Kijowski's arrival-time distribution

THE STATEMENT

On "free particle with p > 0". A particle of mass m, here the centre of mass of an H₂ molecule behind a chopper, moves along x with the Hamiltonian H = p²/(2m). Its momentum amplitude φ(p) at t = 0 vanishes for p < 0 and has ∫|φ|² dp = 1. Integrals over p and over E = p²/(2m) run from 0 to ∞, those over t along the whole real axis. A star marks the complex conjugate and a prime the derivative. The wave function is

ψ(x,t) = (2πħ)^(−1/2) ∫ φ(p) exp(ipx/ħ − iEt/ħ) dp.   (1)

Both derivations use test states: smooth φ that vanish outside a closed, bounded interval of positive momenta. For these, integration by parts leaves no boundary terms.

On what is to be shown. The probability density for arrival at x = 0 at time t is

Π(t) = (1/(2πmħ)) |∫ √p φ(p) exp(−ip²t/(2mħ)) dp|².   (2)

Its mean ⟨t⟩ equals ∫ t J(0,t) dt, where J = (ħ/m) Im(ψ* ∂ψ/∂x) is the probability flux. Its standard deviation Δt and that of the energy, ΔE, obey Δt ΔE > ħ/2.

ROUTE 1: SELECTION BY SYMMETRY AND LEAST VARIANCE

On the factor √p. Since dE = (p/m) dp, the normalised energy amplitude is f(E) = √(m/p) φ(p), and f dE = √(p/m) φ dp. The root in (2) thus comes from a Jacobian, and the formula to be reached is

Π(t) = (1/(2πħ)) |∫ f(E) exp(−iEt/ħ) dE|².   (3)

We set f = 0 for negative E.

On the premises. A candidate density P(t) has to meet six conditions.

A1. Quadratic form: P(0) = (1/(2πħ)) ∬ f*(E₁) K(E₁,E₂) f(E₂) dE₁ dE₂, with a kernel K that is independent of the state and twice continuously differentiable at positive energies.
A2. Covariance: the state evolved through a time s, f exp(−iEs/ħ), has the density P(t + s).
A3. Positivity: P(t) ≥ 0 for every test state.
A4. Normalisation: ∫ P dt = 1 for every test state.
A5. Reflection: the state f* has the density P(−t).
A6. Least variance: for no test state does another density obeying A1 to A5 have a smaller variance.

On the meaning of A5. By (1), replacing φ with φ* turns ψ(x,t) into ψ*(−x,−t). The corresponding map of classical paths, x(t) → −x(−t), keeps the velocity and reverses the time of passage through x = 0. A5 demands the same of the density.

On covariance. A2 gives P(t) as the value at time zero for the evolved state, so that

P(t) = (1/(2πħ)) ∬ f*(E₁) K(E₁,E₂) f(E₂) exp(i(E₁ − E₂)t/ħ) dE₁ dE₂.   (4)

Because P is real, K is Hermitian. A5 at t = 0 gives K(E₁,E₂) = K(E₂,E₁), so K is real and symmetric.

On positivity. Take for f a sum of narrow bumps with arbitrary coefficients at finitely many energies and let their widths shrink. A3 then says that the matrix of the values of K at these energies is positive semidefinite.

On normalisation. Put E₁ = E + u/2 and E₂ = E − u/2 in (4), a substitution of unit Jacobian. Fourier inversion in u gives

G(u) = ∫ P(t) exp(−iut/ħ) dt = ∫ f*(E + u/2) K(E + u/2, E − u/2) f(E − u/2) dE.   (5)

A4 requires G(0) = ∫ K(E,E) |f|² dE = 1 for every test state, hence K(E,E) = 1. The principal minors of K of second order are non-negative, so |K| ≤ 1 everywhere. Being even in u, the kernel in (5) expands as

K(E + u/2, E − u/2) = 1 − κ(E) u²/2 + o(u²),   (6)

with a continuous function κ, and |K| ≤ 1 forces κ ≥ 0.

On the moments. G is twice differentiable, so the first two moments exist, with ⟨t⟩ = iħ G′(0) and ⟨t²⟩ = −ħ² G″(0). The two amplitudes in (5) multiply to

|f|² − iu Im(f* f′) + (u²/4) [Re(f* f″) − |f′|²] + o(u²).

Multiply this by (6) and use ∫ f* f″ dE = −∫ |f′|² dE. The coefficients of u and u² give

⟨t⟩ = ħ ∫ Im(f* f′) dE,   (7)

⟨t²⟩ = ħ² ∫ |f′|² dE + ħ² ∫ κ |f|² dE.   (8)

The mean is the same for all admissible kernels, and the kernel enters the variance through the last, non-negative term of (8). The kernel K = 1 obeys A1 to A5 and has κ = 0. A6 therefore requires ∫ κ |f|² dE = 0 for every test state, that is, κ = 0 at every energy.

On uniqueness. The condition κ = 0 concerns the neighbourhood of the diagonal, and positivity carries it to the whole plane. A real positive semidefinite matrix with unit diagonal is the matrix of scalar products of unit vectors. Hence D(E₁,E₂) = √(2[1 − K(E₁,E₂)]) is a distance between unit vectors and obeys the triangle inequality. Divide the interval between E₁ and E₂ into N equal steps. By (6) with κ = 0 each step has D = o(1/N), uniformly along the interval because the second derivatives of K are continuous. The sum of the N steps tends to zero as N → ∞, so D(E₁,E₂) = 0 and K = 1 everywhere. The double integral (4) now factorises into (3), which is (2).

On the flux. Inserting (1) into J(0,t) gives an expression of the form (4) with the kernel

K_J = (p₁ + p₂)/(2√(p₁p₂)) = cosh[(1/4) ln(E₁/E₂)].

It is smooth, real and symmetric and equals 1 on the diagonal. The flux therefore integrates to 1 and obeys (7) and (8), so its mean is that of Π. The expansion K_J = 1 + (1/2) u²/(4E)² + … gives κ = −1/(4E)². With ⟨…⟩ for a function of energy denoting its average with weight |f|²,

variance of J = Δt² − (ħ/4)² ⟨1/E²⟩.   (9)

This smaller variance does not contradict A6, because J violates A3. For p₁ ≠ p₂ we have K_J > 1, and two narrow bumps of equal area and opposite sign give a flux J(0,0) proportional to 1 − K_J < 0.

On the strict inequality. By Plancherel's theorem (3) is a normalised density for every normalised f, whether a test state or not. Suppose that Δt and ΔE are finite. Then f, continued by zero to negative E, has a square-integrable derivative, so it is continuous and f(0) = 0. The two spreads are the norms of

(E − ⟨E⟩) f   and   −iħ f′ − ⟨t⟩ f.

The scalar product of these functions has the imaginary part

−(ħ/2) ∫ (E − ⟨E⟩) (|f|²)′ dE = ħ/2,

and the Cauchy–Schwarz inequality gives Δt ΔE ≥ ħ/2. Equality would make the two functions proportional. That is a homogeneous linear differential equation of first order for f, whose solution with f(0) = 0 is f = 0. Hence

Δt ΔE > ħ/2.   (10)

ROUTE 2: EIGENFUNCTIONS OF THE QUANTISED FLIGHT TIME

On the premises. A classical particle with position x and momentum p at t = 0 passes the origin at the time −mx/p. This route starts afresh from that expression, with two rules.

B1. The arrival-time operator is the symmetrised product T = −(m/2)(X p⁻¹ + p⁻¹ X), where X = iħ d/dp is the position operator.
B2. The arrival density is |⟨χ_t|φ⟩|², where χ_t solves Tχ_t = tχ_t and ⟨χ|φ⟩ = ∫ χ* φ dp. The state-independent scale factor of χ_t is bounded in t and is chosen so that the total probability is 1 for every test state.

On the ordering. Carrying out the derivatives gives

Tφ = −iħm [φ′/p − φ/(2p²)] = −iħm p^(−1/2) (p^(−1/2) φ)′.   (11)

The second form and one integration by parts show that T is symmetric on test states. For any real r, the products p^(−r) X p^(r−1) and p^(r−1) X p^(−r) turn φ into iħ[φ′/p + (r − 1)φ/p²] and iħ[φ′/p − rφ/p²]. Their average does not depend on r, so this whole family of symmetrised orderings yields (11).

On the eigenfunctions. With (11), the equation Tχ = tχ reads

χ′/χ = 1/(2p) + ipt/(mħ),

and its solutions are

χ_t(p) = C(t) √p exp(ip²t/(2mħ)).   (12)

Here the root comes from the ordering term of T.

On why B2 is a separate rule. Put t = ±iη with η > 0 in (12). For the upper sign the squared modulus is proportional to p exp(−ηp²/(mħ)), which is integrable. For the lower sign it is proportional to p exp(+ηp²/(mħ)), which is not. The deficiency indices of T are thus 1 and 0, and by von Neumann's theorem T has no self-adjoint extension on the states with p > 0. The spectral theorem for self-adjoint operators therefore does not supply the probabilities, and B2 has to be laid down.

On the constant. The total probability is 1 for every test state if and only if

∫ χ_t(p₁) χ_t*(p₂) dt = δ(p₁ − p₂).   (13)

Insert (12) and use δ(p₁ − p₂) = (p₁/m) δ(E₁ − E₂). Condition (13) becomes

∫ |C(t)|² exp(i(E₁ − E₂)t/ħ) dt = δ(E₁ − E₂)/m.

Although both energies are positive, their difference covers the whole real axis. Fourier inversion therefore applies and gives |C(t)|² = 1/(2πmħ). The phase of C drops out of B2, and

|⟨χ_t|φ⟩|² = (1/(2πmħ)) |∫ √p φ(p) exp(−ip²t/(2mħ)) dp|²,

which is (2).

On the moments. Integration by parts gives ⟨χ_t|Tφ⟩ = t⟨χ_t|φ⟩. Together with (13) this yields

⟨t⟩ = ⟨φ|Tφ⟩,   ⟨t²⟩ = ‖Tφ‖².   (14)

On the flux. Take C positive. Comparison of (1) with (12) shows that at x = 0

ψ = √m ⟨χ_t|p^(−1/2) φ⟩,   −iħ ∂ψ/∂x = √m ⟨χ_t|p^(1/2) φ⟩.

Thus J(0,t) = Re[⟨p^(−1/2) φ|χ_t⟩⟨χ_t|p^(1/2) φ⟩]. By (13) its time integral is 1, and its first moment is

∫ t J(0,t) dt = Re⟨φ|p^(−1/2) T p^(1/2) φ⟩.

From (11), p^(−1/2) T p^(1/2) = T − iħm/(2p²). The last term has an imaginary expectation value and drops out of the real part. The mean time of the flux is therefore ⟨φ|Tφ⟩, the mean of Π.

On the inequality. Equation (11) gives the commutator HT − TH = iħ. By (14), ΔE and Δt are the norms of (H − ⟨E⟩)φ and (T − ⟨t⟩)φ. The commutator fixes the imaginary part of their scalar product at ħ/2, so Δt ΔE ≥ ħ/2. Equality would again impose a homogeneous linear equation of first order on φ. A test state vanishes at small positive p and would then vanish everywhere, which proves (10) for test states.

WHAT EACH ROUTE ASSUMES

On the common ground. Both routes assume one dimension, the free evolution (1), positive momenta and a total arrival probability of 1 over all times, negative ones included. Neither contains a coupling to a detector, so (2) is a property of the freely moving state.

On Route 1. It assumes A1 to A6 and uses no time operator. Positivity cannot be dropped, since the flux meets A1, A2, A4 and A5 and has the smaller variance (9). Least variance cannot be dropped either. The kernel exp(−σ²(E₁ − E₂)²/(2ħ²)) meets A1 to A5 for every time σ; it convolves Π with a Gaussian and adds σ² to the variance.

On the need for A5. Write f = g exp(iθ) with real g and θ. For K = 1, equations (7) and (8) become

⟨t⟩ = ⟨ħθ′⟩,   Δt² = ħ² ∫ g′² dE + Var(ħθ′),   (15)

where Var is the variance with weight g². Now take the kernel exp(i(p₂ − p₁)a/ħ) with a length a ≠ 0. It meets A1 to A4 and multiplies f by exp(ipa/ħ), so by (1) it describes arrival at x = a. For the state f = g exp(−ipa/ħ), its variance lies below that of K = 1 by a² Var(m/p). Without A5, least variance would thus fail to select (2); A5 is the premise that singles out the point x = 0.

On Route 2. It assumes the classical flight time with the ordering B1, and the probability rule B2. It compares no variances. Positivity, covariance and reflection symmetry follow from the form of (12). The commutator with H could not replace B1, because T + ma/p has the same commutator and belongs to arrival at x = a. B1 therefore does the work of A5. Acting on f, the operator (11) is −iħ d/dE, so (14) agrees with (8) for all test states precisely when κ = 0. B2 therefore does the work of A6.

THE CHOPPED H₂ PULSE

On the model. The molecule is treated as a point mass, and the state behind a chopper at x = −L is assumed to be a mixture of packets

f = g(E) exp(i(pL + Es)/ħ),   g² = E^(k−1) exp(−E/ε)/(Γ(k) ε^k),

with an energy scale ε and a shape parameter k > 2. Each packet passes the chopper at the mean time s. Over the mixture, s has mean zero and standard deviation τ. The density of a mixture is the weighted average of the densities of its members, so by covariance τ² adds to the variance.

On the integrals. The weight g² has the moments ⟨E^n⟩ = ε^n Γ(k + n)/Γ(k), which give ⟨E⟩ = kε and ΔE = ε√k. From g′/g = (k − 1)/(2E) − 1/(2ε) follows ∫ g′² dE = 1/(4ε²(k − 2)). Since g vanishes at E = 0 and decays exponentially, (15) applies, with ħθ′ = mL/p + s:

⟨t⟩ = L √(m/(2ε)) Γ(k − 1/2)/Γ(k),

Δt² = τ² + [mL²/(2ε(k − 1)) − ⟨t⟩²] + ħ²/(4ε²(k − 2)).   (16)

The three terms are the gate width, the spread of flight times and the width of one packet at the chopper.

On the sizes. Take m = 2.016 amu and L = 0.5 m, with the assumed model parameters ⟨E⟩ = 40 meV, k = 100 and τ = 5 µs. Then ΔE = 4 meV and ⟨t⟩ = 256 µs. The flight-time term is the largest in (16), with a square root of 12.9 µs, while the last term has a square root of 83.1 fs. Together the three give Δt = 13.8 µs and Δt ΔE = 8.41 × 10⁷ ħ for the model pulse. Its flux has the same mean, and by (9) a variance smaller by ħ²/((4ε)²(k − 1)(k − 2)) = (4.18 fs)².

On the constant ħ/2. For a single packet with L = 0, equation (16) with τ = 0 gives

Δt ΔE = (ħ/2) √(k/(k − 2)),

which is 0.505 ħ at the assumed k. The product exceeds ħ/2 for every k > 2 and tends to it as k → ∞, so the constant in (10) cannot be raised.

How quickly does a single packet approach the bound? The plot shows Δt ΔE against k for L = 0 and τ = 0, where ε drops out, together with the same product formed with the variance (9) of the flux. Both curves rise steeply as k → 2 and fall towards ħ/2 at large k; the flux lies below Π throughout, and the gap closes as the relative energy spread 1/√k shrinks.

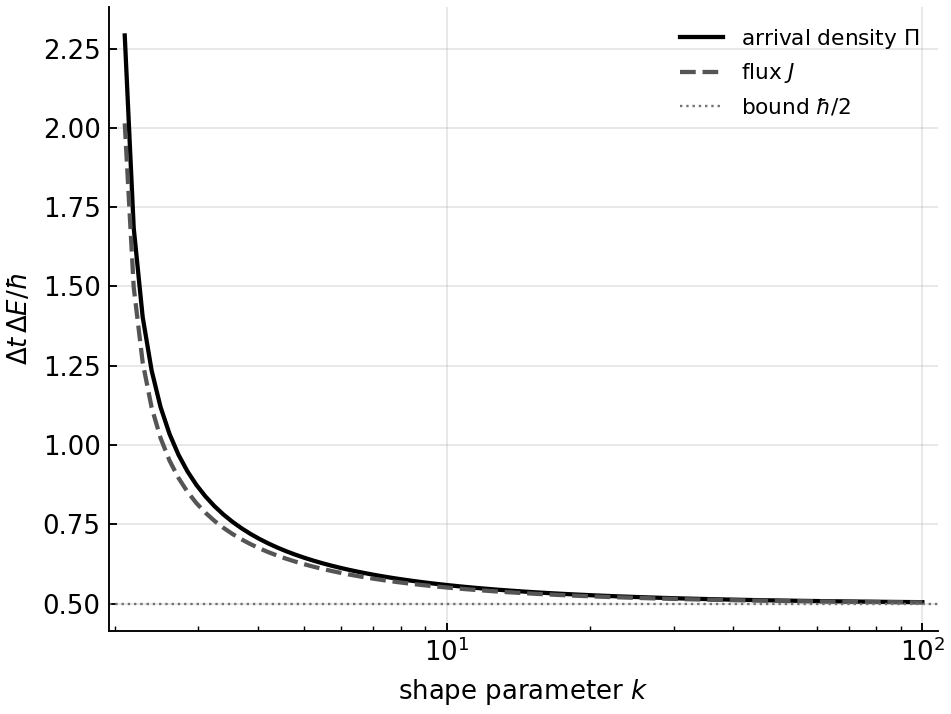

